\paragraph{What is being computed.}
A hole is bound in a dot in a (001) layer of a cubic semiconductor. The axes $x,y,z$ lie along [100], [010], [001], and the field $\mathbf B=(B_x,B_y,0)$ lies in the layer; we write $B_\pm=B_x\pm iB_y$. Energies are hole energies, which increase downward into the valence band, and the light holes lie a constant energy $\Delta>0$ above the heavy holes. We seek the Zeeman part of the in-plane $g$-factor of the lowest heavy-hole doublet, to first order in $1/\Delta$.

\paragraph{The premises.}
The hole is described by the four-band Luttinger model with parameters that do not depend on position. The confining potential $V(\mathbf r)$ is smooth, is the same for all four bands, and is even in $x$ and even in $y$. The splitting $\Delta$ is large compared with the kinetic, confinement and Zeeman energies, and the Zeeman splitting of the doublet is small compared with the orbital level spacing. We take $\gamma_1>2\gamma_2>0$, so that the heavy-hole masses are positive.

\paragraph{The phases behind the signs.}
The basis is $|m\rangle$ with $m=\frac32,\frac12,-\frac12,-\frac32$, in this order. The angular momentum $\mathbf J$ is dimensionless, and $J_x+iJ_y$ has the positive elements $\sqrt3,2,\sqrt3$ just above the diagonal. With $\Pi_l$ the projector on the light holes, $m=\pm\frac12$, the Hamiltonian is $H=H_k+V+\Delta\,\Pi_l+H_Z$, where
\begin{equation}
H_k=\frac{\hbar^2}{2m_0}\Big[\big(\gamma_1+\tfrac52\gamma_2\big)k^2-2\gamma_2\sum_i k_i^2J_i^2-2\gamma_3\sum_{i<j}k_ik_j(J_iJ_j+J_jJ_i)\Big],
\end{equation}
\begin{equation}
H_Z=2\mu_B\sum_i B_i\,(\kappa J_i+qJ_i^3).
\label{eq:zeeman}
\end{equation}
Here $m_0$ is the free-electron mass and $\mu_B>0$ the Bohr magneton. Equation~\eqref{eq:zeeman} fixes the sign convention for $\kappa$ and $q$.

\paragraph{Where the vector potential went.}
The field also enters $H_k$ through the vector potential in $\mathbf k$. The part of $H$ linear in $\mathbf B$ is therefore the sum of $H_Z$ and an orbital operator. First-order perturbation theory in the zero-field doublet is linear in the perturbation, so the two give additive parts of the $g$-tensor. We compute the part due to $H_Z$ and accordingly set $\mathbf k=-i\nabla$, whose components commute. The vector-potential part is a separate addend and is contained in none of the $g$-factors below.

\paragraph{The kinetic matrix.}
Inserting the spin matrices gives
\begin{equation}
H_k=\begin{pmatrix}P+Q&-S&R&0\\-S^\dagger&P-Q&0&R\\R^\dagger&0&P-Q&S\\0&R^\dagger&S^\dagger&P+Q\end{pmatrix},
\end{equation}
with
\begin{equation}
\begin{aligned}
P&=\frac{\hbar^2}{2m_0}\gamma_1k^2, &
Q&=\frac{\hbar^2}{2m_0}\gamma_2(k_x^2+k_y^2-2k_z^2),\\
R&=\frac{\sqrt3\,\hbar^2}{2m_0}\big[-\gamma_2(k_x^2-k_y^2)+2i\gamma_3k_xk_y\big], &
S&=\frac{\sqrt3\,\hbar^2}{m_0}\gamma_3(k_x-ik_y)k_z .
\end{aligned}
\label{eq:PQRS}
\end{equation}
Thus $S$ changes $m$ by one and $R$ changes it by two, whereas the two heavy-hole states differ by three.

\paragraph{The Zeeman matrix, and the origin of $3q$.}
Each factor $J_x$ changes $m$ by one, with amplitudes $\frac{\sqrt3}{2},1,\frac{\sqrt3}{2}$ along the ladder. Summing over the three-step paths gives
\begin{equation}
\begin{aligned}
\langle\tfrac32|J_x^3|{-\tfrac32}\rangle&=\tfrac{\sqrt3}{2}\cdot1\cdot\tfrac{\sqrt3}{2}=\tfrac34,\\
\langle\tfrac32|J_x^3|\tfrac12\rangle&=\big(\tfrac{\sqrt3}{2}\big)^3+\tfrac{\sqrt3}{2}=\tfrac{7\sqrt3}{8},\\
\langle\tfrac12|J_x^3|{-\tfrac12}\rangle&=\tfrac34+1+\tfrac34=\tfrac52 .
\end{aligned}
\end{equation}
For $J_y$ each element above the diagonal carries an extra factor $-i$, and each one below it a factor $+i$. The first line then acquires $(-i)^3=i$ and the other two acquire $-i$. An odd number of steps cannot change $m$ by zero or two. Hence
\begin{equation}
H_Z=\begin{pmatrix}0&Z&0&Y\\Z^*&0&X&0\\0&X^*&0&Z\\Y^*&0&Z^*&0\end{pmatrix},
\qquad
\begin{aligned}
Y&=\tfrac32q\mu_BB_+,\\
Z&=\sqrt3\,\tilde\kappa\mu_BB_-,\\
X&=(2\kappa+5q)\mu_BB_-,
\end{aligned}
\label{eq:HZ}
\end{equation}
where $\tilde\kappa=\kappa+\frac74q$. The direct link $Y$ between the heavy holes contains $q$ and no $\kappa$. For $\kappa$ to contribute to the element between them at first order in $1/\Delta$, the one-step element $Z$ has to be combined with the two-step element $R$, by way of a light hole.

\paragraph{Why a single energy denominator suffices.}
Group the heavy components into $\psi_h$ and the light ones into $\psi_l$. The Schr\"odinger equation becomes
\begin{equation}
H_h\psi_h+C\psi_l=E\psi_h,\qquad C^\dagger\psi_h+(\Delta+H_l)\psi_l=E\psi_l,
\end{equation}
where $H_h$ and $H_l$ are the diagonal blocks of $H_k+V+H_Z$. With rows $\frac32,-\frac32$ and columns $\frac12,-\frac12$, the coupling block is
\begin{equation}
C=\begin{pmatrix}Z-S&R\\R^\dagger&Z^*+S^\dagger\end{pmatrix}.
\end{equation}
The second equation gives $\psi_l=-(\Delta+W)^{-1}C^\dagger\psi_h$, with $W=H_l-E$. In the identity
\begin{equation}
(\Delta+W)^{-1}=\frac1\Delta-\frac{W}{\Delta}\,(\Delta+W)^{-1}
\end{equation}
the last term is of order $1/\Delta^2$. The light-hole weight $\langle\psi_l|\psi_l\rangle$ is of that order too, so $\psi_h$ may be normalised by itself. To first order in $1/\Delta$ it is an eigenfunction of
\begin{equation}
H_{\rm eff}=H_h-\frac{CC^\dagger}{\Delta}.
\label{eq:eff}
\end{equation}
The leading term $1/\Delta$ is a multiple of the unit operator, so it already contains the sum over all light-hole envelopes. This is why no overlap integral and no light-hole mass appears at this order.

\paragraph{Where the factor two comes from.}
Multiplying out, with $RS=SR$, we obtain
\begin{equation}
CC^\dagger=\big(RR^\dagger+SS^\dagger+|Z|^2\big)\mathbb 1
+\begin{pmatrix}-(SZ^*+S^\dagger Z)&2RZ\\2R^\dagger Z^*&SZ^*+S^\dagger Z\end{pmatrix}.
\label{eq:CC}
\end{equation}
The element $2RZ$ is the sum of two equal paths from $-\frac32$ to $\frac32$. One takes $Z$ to $-\frac12$ and then $R$; the other takes $R$ to $+\frac12$ and then $Z$.

\paragraph{Which envelope to average over.}
The first term of \eqref{eq:CC} acts equally on both heavy holes and splits nothing. It does change their common envelope at order $1/\Delta$, but $Y$ is a constant and has the same average in every normalised envelope. The second term enters \eqref{eq:eff} with a factor $1/\Delta$ already. All averages may therefore be taken in the ground state $f(\mathbf r)$ of $P+Q+V$.

This state is nondegenerate and shares the mirror symmetries of $V$. Each of $k_xk_y$, $k_xk_z$ and $k_yk_z$ is odd under at least one of the two mirrors, so its average is zero. From \eqref{eq:PQRS},
\begin{equation}
\langle S\rangle=0,\qquad
\langle R\rangle=-\frac{\sqrt3\,\hbar^2\gamma_2}{2m_0}\langle k_x^2-k_y^2\rangle .
\end{equation}
The alignment of the dot with [100] and [010] has thus removed $\gamma_3$, along with the diagonal terms linear in the field.

\paragraph{Reading off the result.}
The remaining element between $\frac32$ and $-\frac32$ is
\begin{equation}
H_{+-}=Y-\frac{2\langle R\rangle Z}{\Delta}=\frac{\mu_B}{2}\big(3q\,B_++\delta g\,B_-\big),
\label{eq:offdiag}
\end{equation}
with $\delta g=-4\sqrt3\,\tilde\kappa\langle R\rangle/\Delta$. Define the $g$-factors by writing the doublet Hamiltonian as $\frac12\mu_B(g_xB_x\sigma_x+g_yB_y\sigma_y)$, with Pauli matrices in the basis $\frac32,-\frac32$. Its upper right element is $\frac12\mu_B(g_xB_x-ig_yB_y)$, and comparison with \eqref{eq:offdiag} gives
\begin{equation}
\boxed{\;g_x=3q+\delta g,\qquad g_y=-3q+\delta g,\qquad
\delta g=\frac{6\tilde\kappa\gamma_2\hbar^2}{m_0\Delta}\langle k_x^2-k_y^2\rangle\;}
\label{eq:result}
\end{equation}
The part of $\delta g$ due to $\kappa$ has the magnitude $6|\kappa|\gamma_2\hbar^2|\langle k_x^2-k_y^2\rangle|/(m_0\Delta)$. The cubic Zeeman term multiplies it by $\tilde\kappa/\kappa=1+7q/(4\kappa)$.

\paragraph{Which sign is independent of the basis.}
Reversing the sign of one basis state reverses both $g_x$ and $g_y$, so their common sign is a convention. For a field of magnitude $B$ at an angle $\varphi$ from [100], the Zeeman part of the splitting is $2|H_{+-}|=g(\varphi)\mu_BB$, where
\begin{equation}
g(\varphi)^2=g_x^2\cos^2\varphi+g_y^2\sin^2\varphi=9q^2+\delta g^2+6q\,\delta g\cos2\varphi .
\end{equation}
The sign of the product $q\,\delta g$ is therefore independent of the basis. It decides along which axis the Zeeman part of the splitting is larger, since $g_x^2-g_y^2=12q\,\delta g$.

\paragraph{How the squeezing axis sets that sign.}
By \eqref{eq:PQRS}, the in-plane mass in $P+Q$ is $m_h=m_0/(\gamma_1+\gamma_2)$. Take $V=\frac12m_h(\omega_x^2x^2+\omega_y^2y^2)+V_z(z)$. The envelope then factorises, and its $x$ factor is proportional to $\exp(-x^2/2\ell_x^2)$ with $\ell_x^2=\hbar/(m_h\omega_x)$. The Gaussian integral gives $\langle k_x^2\rangle=1/(2\ell_x^2)=m_h\omega_x/(2\hbar)$, and likewise for $y$. Hence
\begin{equation}
\delta g=\frac{3\tilde\kappa\gamma_2}{\gamma_1+\gamma_2}\,\frac{\hbar(\omega_x-\omega_y)}{\Delta}.
\label{eq:harm}
\end{equation}
For $\tilde\kappa q>0$ the Zeeman part of the splitting is larger when the field points along the more tightly confined axis. Exchanging the two confinement frequencies reverses $\delta g$.

\paragraph{Why the zero of a circular dot survives higher orders.}
For $\omega_x=\omega_y$, equation \eqref{eq:harm} gives $\delta g=0$. To go beyond first order, let $U$ rotate coordinates and spin by $\pi/2$ about $z$. Its spin part multiplies the matrix element $(m,m')$ by $e^{-i(m-m')\pi/2}$. In $H_k$ these phases are compensated by the rotation of $\mathbf k$, so $U$ commutes with the zero-field Hamiltonian of a circular dot. In \eqref{eq:HZ} they amount to the replacement $B_\pm\to\pm iB_\pm$.

For $\Delta\to\infty$ the doublet states have the eigenvalues $e^{\mp3\pi i/4}$ of $U$. These eigenvalues belong to a discrete set, so the states keep them at finite $\Delta$ as long as the doublet stays isolated. The element of $H_Z$ between the two states has the form $c_+B_++c_-B_-$, and rotating the field must multiply it by $e^{-3\pi i/2}=i$:
\begin{equation}
ic_+B_+-ic_-B_-=i\,(c_+B_++c_-B_-)\quad\Longrightarrow\quad c_-=0 .
\end{equation}
The term in $B_-$, which carries $\delta g$ in \eqref{eq:offdiag}, is thus absent at every order in $1/\Delta$. The symmetry leaves $c_+$ free; through first order it equals $\frac32q\mu_B$.

\paragraph{Numbers for a circular Ge dot.}
We model a dot in a compressed Ge layer with the assumed parameters $\gamma_1=13$, $\gamma_2=4$, $\kappa=3$ and $q=0.06$, so that $\tilde\kappa=3.105$. We also assume an in-plane strain $\epsilon_{xx}=\epsilon_{yy}=\epsilon_\parallel=-1\,\%$, a deformation potential $b=-2$~eV, and harmonic confinement with heavy-hole quanta $\hbar\omega_x=\hbar\omega_y=\hbar\omega=1$~meV and $\hbar\omega_z=5$~meV. The results are those of this model.

The splitting comes from the Bir--Pikus term $b\sum_i\epsilon_{ii}(J_i^2-\frac54)$, which shifts the heavy holes by $-b(\epsilon_\parallel-\epsilon_{zz})$ and the light holes by the opposite amount. Zero normal stress requires $C_{11}\epsilon_{zz}+2C_{12}\epsilon_\parallel=0$. With the compiled values $C_{11}=129$~GPa and $C_{12}=48$~GPa for Ge (R\aa sander 2015),
\begin{equation}
\Delta=2b\,\epsilon_\parallel\Big(1+\frac{2C_{12}}{C_{11}}\Big)=69.8\ \text{meV}.
\end{equation}
Both confinement quanta are below a tenth of $\Delta$.

The envelope has $\ell_x=\ell_y=36.0$~nm. The $k_x^2$ term of \eqref{eq:result} contributes $\delta_0=0.0314$ to $\delta g$, and the $k_y^2$ term contributes $-\delta_0$. They cancel and leave $g_x=-g_y=3q=0.180$. At $B=0.5$~T the Zeeman part of the splitting, divided by Planck's constant, is 1.260~GHz for every in-plane direction; this splitting is below a hundredth of $\hbar\omega$.

The number $\delta_0$ measures how sensitive the cancellation is to the shape. For $\omega_{x,y}=\omega(1\pm\eta)$, equation \eqref{eq:harm} gives $\delta g=2\eta\,\delta_0$. Deforming the same dot to $\eta=0.1$ yields $\delta g=0.00628$, which moves the Zeeman part of the splitting to 1.304~GHz for a field along [100] and to 1.216~GHz for a field along [010].

The Zeeman part of the splitting, divided by Planck's constant, is plotted against $\eta$ for these two field directions, with $B=0.5$~T, $\hbar\omega=1$~meV and $\Delta=69.8$~meV held fixed. The two straight lines have opposite slopes and cross at the circular dot, where $\delta g$ vanishes and only $3q$ remains. Since $\tilde\kappa q>0$ here, the upper line on either side of the crossing belongs to the field along the more tightly confined axis.

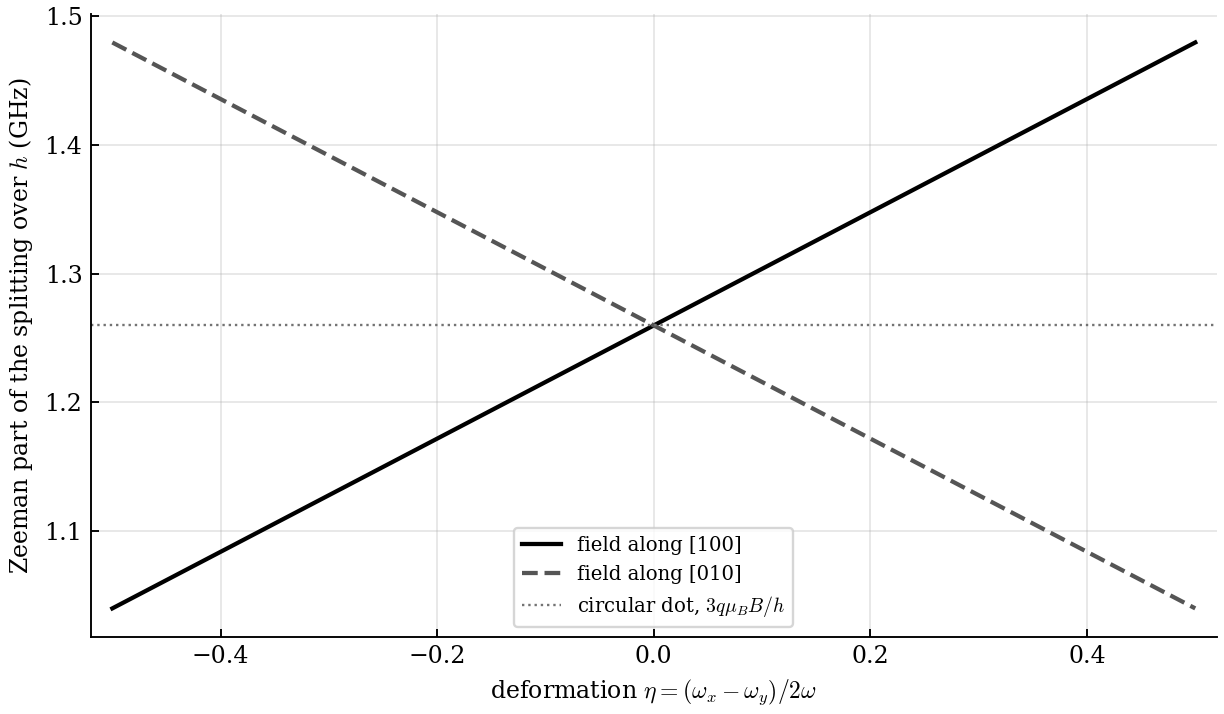

